## The Demko–Moss–Smith bound on the inverse of a banded matrix

In a basis of real, linearly independent functions $\chi_i$, the overlap matrix $S_{ij}=\langle\chi_i|\chi_j\rangle$ is symmetric and positive definite, and the orbital equation $Hc=\epsilon Sc$ is equivalent to $S^{-1}Hc=\epsilon c$. We show that the entries of $S^{-1}$ decay exponentially away from the diagonal when $S$ is banded, at a rate controlled by the bandwidth and by the interval that contains the spectrum.

### Premises and statement

We make three assumptions.

1. $S$ is a real symmetric $N\times N$ matrix.
2. Its eigenvalues lie in an interval $[a,b]$ with $0<a<b$.
3. It is banded with integer half-bandwidth $w\ge 1$: $S_{ij}=0$ for $|i-j|>w$.

Define

$$
k=\frac ba,\qquad q=\frac{\sqrt k-1}{\sqrt k+1},\qquad C_0=\frac{(1+\sqrt k)^2}{2b}. \tag{1}
$$

Since $k>1$, we have $0<q<1$. The ratio $k$ equals the spectral condition number of $S$ when $a$ and $b$ are the extreme eigenvalues, and is an upper bound on it otherwise. The result to be proved is

$$
\left|(S^{-1})_{ij}\right|\le C\,q^{|i-j|/w},\qquad C=\max\left(\frac1a,\;C_0\right). \tag{2}
$$

The proof reduces the matrix problem to the approximation of $1/x$ by polynomials on $[a,b]$, and then solves that scalar problem in closed form.

### Step 1: polynomials in a banded matrix are banded

We claim that $(S^n)_{ij}=0$ for $|i-j|>nw$. For $n=0$ this is true of the identity matrix. Suppose it holds for some $n$, and write

$$
(S^{n+1})_{ij}=\sum_l (S^n)_{il}\,S_{lj}.
$$

A nonzero term requires both $|i-l|\le nw$ and $|l-j|\le w$. The triangle inequality then gives $|i-j|\le(n+1)w$, which completes the induction. A polynomial $p$ of degree at most $n$ is a linear combination of the powers $0,\dots,n$, so

$$
[p(S)]_{ij}=0\qquad\text{for } |i-j|>nw. \tag{3}
$$

### Step 2: reduction to a scalar problem

By the spectral theorem, $S=U\Lambda U^{\mathsf T}$ with $U$ orthogonal and $\Lambda$ the diagonal matrix of eigenvalues $\lambda_\mu$. For a function $f$ continuous on $[a,b]$,

$$
[f(S)]_{ij}=\sum_\mu U_{i\mu}\,f(\lambda_\mu)\,U_{j\mu}.
$$

The rows of $U$ are unit vectors, so the Cauchy–Schwarz inequality gives $\sum_\mu|U_{i\mu}||U_{j\mu}|\le1$. The spectral norm of the symmetric matrix $f(S)$ is $\|f(S)\|_2=\max_\mu|f(\lambda_\mu)|$. With premise 2 it follows that

$$
\left|[f(S)]_{ij}\right|\le\|f(S)\|_2\le\max_{a\le x\le b}|f(x)|. \tag{4}
$$

Now take $f(x)=1/x-p(x)$, with $p$ of degree at most $n$. For $|i-j|>nw$ the polynomial contributes nothing to the entry, by (3), and therefore

$$
\left|(S^{-1})_{ij}\right|=\left|[S^{-1}-p(S)]_{ij}\right|\le\max_{a\le x\le b}\left|\frac1x-p(x)\right|. \tag{5}
$$

The left side does not depend on $p$. We are free to choose the polynomial that makes the right side smallest.

### Step 3: a variable adapted to the interval

Let $g=(\sqrt a+\sqrt b)^2/4$. From $q=(\sqrt b-\sqrt a)/(\sqrt b+\sqrt a)$ we obtain $1-q=\sqrt{a/g}$ and $1+q=\sqrt{b/g}$, that is,

$$
g(1-q)^2=a,\qquad g(1+q)^2=b,\qquad g(1-q^2)=\sqrt{ab}. \tag{6}
$$

Introduce the variable $t$ through the linear relation

$$
x=g\,(1+q^2-2qt). \tag{7}
$$

By (6), $t=1$ corresponds to $x=a$ and $t=-1$ to $x=b$. With $t=\cos\theta$, the point $x$ thus moves monotonically from $a$ to $b$ as $\theta$ runs from $0$ to $\pi$. The pole of $1/x$ at $x=0$ lies at

$$
t_0=\tfrac12\left(q+q^{-1}\right).
$$

On the interval, relation (7) reads $x=g\,|1-qe^{-\mathrm i\theta}|^2$. We may therefore write

$$
1-qe^{-\mathrm i\theta}=\sqrt{\frac xg}\;e^{\mathrm i\psi},\qquad \psi(\theta)=\arctan\frac{q\sin\theta}{1-q\cos\theta}. \tag{8}
$$

The denominator $1-q\cos\theta$ is positive, so $\psi$ is continuous, and $\psi(0)=\psi(\pi)=0$.

### Step 4: construction of the polynomial

The Chebyshev polynomial $T_n$ has degree $n$ and satisfies

$$
T_n(t)=\tfrac12\left(z^n+z^{-n}\right)\qquad\text{for } t=\tfrac12\left(z+z^{-1}\right),
$$

with $z$ any nonzero complex number. In agreement with this formula we set $T_{-1}=T_1$. For $n\ge0$ define the polynomial of degree $n+1$

$$
Q_n(t)=T_{n+1}(t)-2q\,T_n(t)+q^2\,T_{n-1}(t).
$$

Collecting the terms $z^{n+1}$, $z^n$, $z^{n-1}$ and their reciprocals gives two perfect squares:

$$
Q_n=\tfrac12\left[z^{n+1}\left(1-\frac qz\right)^2+z^{-(n+1)}(1-qz)^2\right]. \tag{9}
$$

We evaluate (9) at the pole and on the interval. The pole $t_0$ corresponds to $z=q$, where the first square vanishes, so

$$
Q_n(t_0)=\frac{(1-q^2)^2}{2q^{n+1}}. \tag{10}
$$

On the interval $z=e^{\mathrm i\theta}$, and the two terms of (9) are complex conjugates. Inserting (8),

$$
Q_n(\cos\theta)=\frac xg\cos\varphi_n(\theta),\qquad \varphi_n(\theta)=(n+1)\theta+2\psi(\theta). \tag{11}
$$

Now define

$$
p_n(x)=\frac1x\left[1-\frac{Q_n(t(x))}{Q_n(t_0)}\right], \tag{12}
$$

where $t(x)$ is the linear function obtained from (7). The bracket is a polynomial of degree $n+1$ in $x$ that vanishes at $x=0$. It is therefore divisible by $x$, and $p_n$ is a polynomial of degree $n$. By (11), its error on $[a,b]$ is

$$
\frac1x-p_n(x)=\frac{Q_n(t(x))}{x\,Q_n(t_0)}=E_n\cos\varphi_n(\theta),\qquad E_n=\frac1{g\,Q_n(t_0)}. \tag{13}
$$

The amplitude follows from (10) and the last relation of (6):

$$
E_n=\frac{2q^{n+1}}{g(1-q^2)^2}=\frac{2g}{ab}\,q^{n+1}=\frac{(\sqrt a+\sqrt b)^2}{2ab}\,q^{n+1}=C_0\,q^{n+1}. \tag{14}
$$

The last equality uses $(\sqrt a+\sqrt b)^2=a(1+\sqrt k)^2$. Because $|\cos\varphi_n|\le1$, with equality at $\theta=0$, the maximum error of $p_n$ on $[a,b]$ is $E_n$.

### Step 5: no polynomial of the same degree does better

The phase $\varphi_n$ is continuous, with $\varphi_n(0)=0$ and $\varphi_n(\pi)=(n+1)\pi$. By the intermediate value theorem it reaches $0,\pi,\dots,(n+1)\pi$ at successively larger angles. Hence there are $n+2$ points $x_0<x_1<\dots<x_{n+1}$ in $[a,b]$ with

$$
\frac1{x_l}-p_n(x_l)=(-1)^lE_n.
$$

Suppose that a polynomial $\tilde p$ of degree at most $n$ had a maximum error smaller than $E_n$. The difference

$$
\tilde p-p_n=\left(\frac1x-p_n\right)-\left(\frac1x-\tilde p\right)
$$

would then be nonzero at each $x_l$, with sign $(-1)^l$. It would have at least $n+1$ zeros, which is impossible for a nonzero polynomial of degree at most $n$. Thus $p_n$ is a best uniform approximation, and $E_n$ is the smallest value that the right side of (5) can take.

### Step 6: choice of the degree

Let $d=|i-j|\ge1$, and let $\nu=\lceil d/w\rceil$ be the smallest integer not less than $d/w$. Then $(\nu-1)w<d$, so (5) applies with $n=\nu-1\ge0$. Using (14),

$$
\left|(S^{-1})_{ij}\right|\le C_0\,q^{\lceil d/w\rceil}\le C_0\,q^{d/w}\qquad(d\ge1), \tag{15}
$$

where the second inequality holds because $q<1$ and $\lceil d/w\rceil\ge d/w$.

For $d=0$ no degree satisfies $nw<d$, and (5) is not available. We apply (4) directly to $f(x)=1/x$ instead:

$$
\left|(S^{-1})_{ii}\right|\le\frac1a. \tag{16}
$$

Taking the larger of the two prefactors in (15) and (16) covers all $i$ and $j$, and proves (2). Since $aC_0=\tfrac12(1+k^{-1/2})^2$, the constant is $C=1/a$ for $k\ge3+2\sqrt2$ and $C=C_0$ for smaller $k$.

### The rate cannot be improved

Let $K$ be the tridiagonal matrix of any size $N\ge2$ whose off-diagonal entries are $-gq$ and whose diagonal entries are $g(1+q^2)$, except that the first and last are $g$. By (6), the Gershgorin intervals of the interior rows are $[a,b]$. Those of the two end rows are $[g(1-q),\,g(1+q)]$, which lie inside $[a,b]$. So $K$ satisfies the premises with $w=1$.

Multiply $K/g$ by the matrix with entries $q^{|i-j|}$. An off-diagonal entry of the product at distance $d$ is $(1+q^2)q^d-q\,(q^{d-1}+q^{d+1})=0$ in an interior row and $q^d-q\,q^{d-1}=0$ in an end row. Every diagonal entry is $1-q^2$. With (6),

$$
(K^{-1})_{ij}=\frac{q^{|i-j|}}{\sqrt{ab}}. \tag{17}
$$

For general $w$, take the Kronecker product $K\otimes I_w$ with the $w\times w$ identity. It has half-bandwidth $w$ and the eigenvalues of $K$, and its inverse has the entries $q^\nu/\sqrt{ab}$ at distance $d=\nu w$. As the size is arbitrary, no bound of the form (2) with a smaller $q$ and a prefactor independent of $N$ can hold for all matrices that satisfy the premises.

### Decay length and linear scaling

Write (2) as $Ce^{-|i-j|/\xi}$. Since $\ln(1/q)=2\operatorname{artanh}(k^{-1/2})\ge2/\sqrt k$, the decay length, counted in basis functions, is

$$
\xi=\frac{w}{\ln(1/q)}\le\frac{w\sqrt k}{2}. \tag{18}
$$

For a tolerance $0<\delta<C_0$, choose the degree

$$
m=\left\lfloor\frac{\ln(C_0/\delta)}{\ln(1/q)}\right\rfloor\le\frac{\sqrt k}{2}\ln\frac{C_0}{\delta}. \tag{19}
$$

Then $E_m=C_0q^{m+1}<\delta$. By (5), every entry of $S^{-1}$ with $|i-j|>mw$ is smaller than $\delta$ in magnitude. By (3) and (4), the matrix $p_m(S)$ has half-bandwidth at most $mw$ and satisfies $\|S^{-1}-p_m(S)\|_2<\delta$.

Horner's rule builds $p_m(S)$ by multiplying $S$ successively into matrices of half-bandwidth $lw$, with $l=0,\dots,m-1$. The number of scalar multiplications in these products is at most

$$
\sum_{l=0}^{m-1}N(2w+1)(2lw+1)=N(2w+1)\,m\,[\,w(m-1)+1\,].
$$

For a family of systems in which $a$, $b$ and $w$ can be chosen independently of $N$, the degree $m$ is independent of $N$ too. Storage and work are then linear in $N$, and the work is $O\!\left(Nw^2k\ln^2(C_0/\delta)\right)$.

### Illustration: a model alkane chain in a diffuse double-zeta basis

We represent an alkane chain by 30 CH₂ units on a straight line with an assumed spacing $L$ = 1.25 Å. Each unit carries two normalised s-type Gaussians $(2\alpha/\pi)^{3/4}e^{-\alpha r^2}$, a tight one with an assumed exponent of 2.0 Å⁻² and a diffuse one with an assumed exponent of 0.36 Å⁻². All the numbers that follow belong to this model. By the Gaussian product theorem, two functions with exponents $\alpha$ and $\beta$ whose centres are a distance $R$ apart have the overlap

$$
\left(\frac{2\sqrt{\alpha\beta}}{\alpha+\beta}\right)^{3/2}\exp\left(-\frac{\alpha\beta}{\alpha+\beta}R^2\right).
$$

The model matrix $S$ keeps these overlaps up to an assumed range of $M$ = 8 spacings and is zero beyond it. Numbering the functions unit by unit, tight before diffuse, gives $w=2M+1$ = 17.

Numerical diagonalisation gives extreme eigenvalues of 6.28 × 10⁻⁴ and 4.19. We choose the enclosing interval with $b$ = 4.5 and $k$ = 10000, so that $a$ = 4.5 × 10⁻⁴, and the three premises hold. Equations (1) and (2) give $q$ = 0.9802, $C_0$ = 1133 and $C=1/a$ = 2222.

The table compares the bounds with the numerically computed inverse. The index $i$ is the diffuse function on the fifth unit, and $j$ is the diffuse function $\Delta$ units further along, so that $d=2\Delta$.

| $\Delta$ | $d$ | Magnitude of $(S^{-1})_{ij}$ | First bound in (15), or (16) for $d=0$ | Bound (2) |
|---|---|---|---|---|
| 0 | 0 | 128 | 2222 | 2222 |
| 4 | 8 | 78.4 | 1111 | 2201 |
| 8 | 16 | 31.8 | 1111 | 2181 |
| 12 | 24 | 12.6 | 1089 | 2160 |
| 16 | 32 | 4.94 | 1089 | 2140 |
| 20 | 40 | 1.76 | 1067 | 2120 |

Each tabulated entry obeys both bounds, and at $\Delta=20$ it lies more than a hundred times below the tighter one. The decay length (18) of the bound is $\xi$ = 850 basis functions. With two functions per unit, this corresponds to 53.1 nm along the chain.

The entries of the model inverse decay much faster than the bounds, as the logarithmic plot against $d$ shows for the same $i$ and diffuse functions $j$, with $k$ = 10000, $b$ = 4.5 and $w$ = 17. Over the tabulated range they fall from 128 to 1.76, while bound (2) drops by only 4.6%. The nonzero entries $q^\nu/\sqrt{ab}$ of the inverse of $K\otimes I_w$, drawn for the same parameters, run parallel to bound (2).

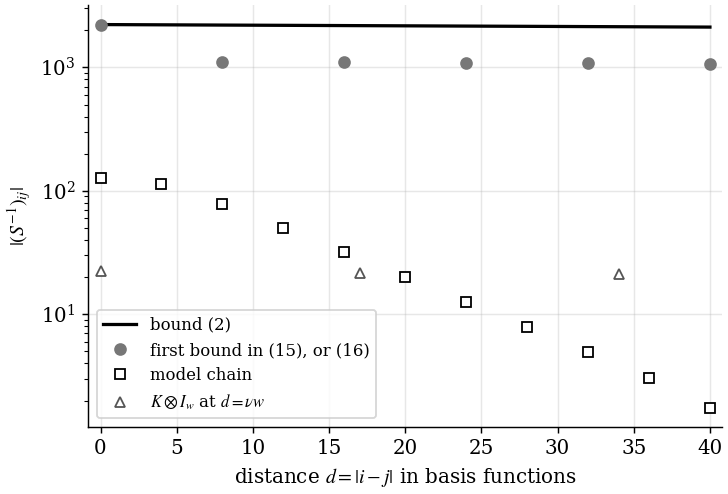

For a tolerance $\delta$ = 1 × 10⁻⁶, equation (19) gives the degree $m$ = 1042. The distance beyond which (15) guarantees entries smaller than $\delta$ is then $mwL/2$ = 1110 nm, whereas the model chain is 3.62 nm long. The bound therefore justifies dropping no entry of this inverse at that tolerance. It must cover every matrix with the same $a$, $b$ and $w$, including $K\otimes I_w$, whose inverse at the distances $d=\nu w$ decays at the rate of the bound and lies below (15) by the constant factor $C_0\sqrt{ab}$ = 51.0.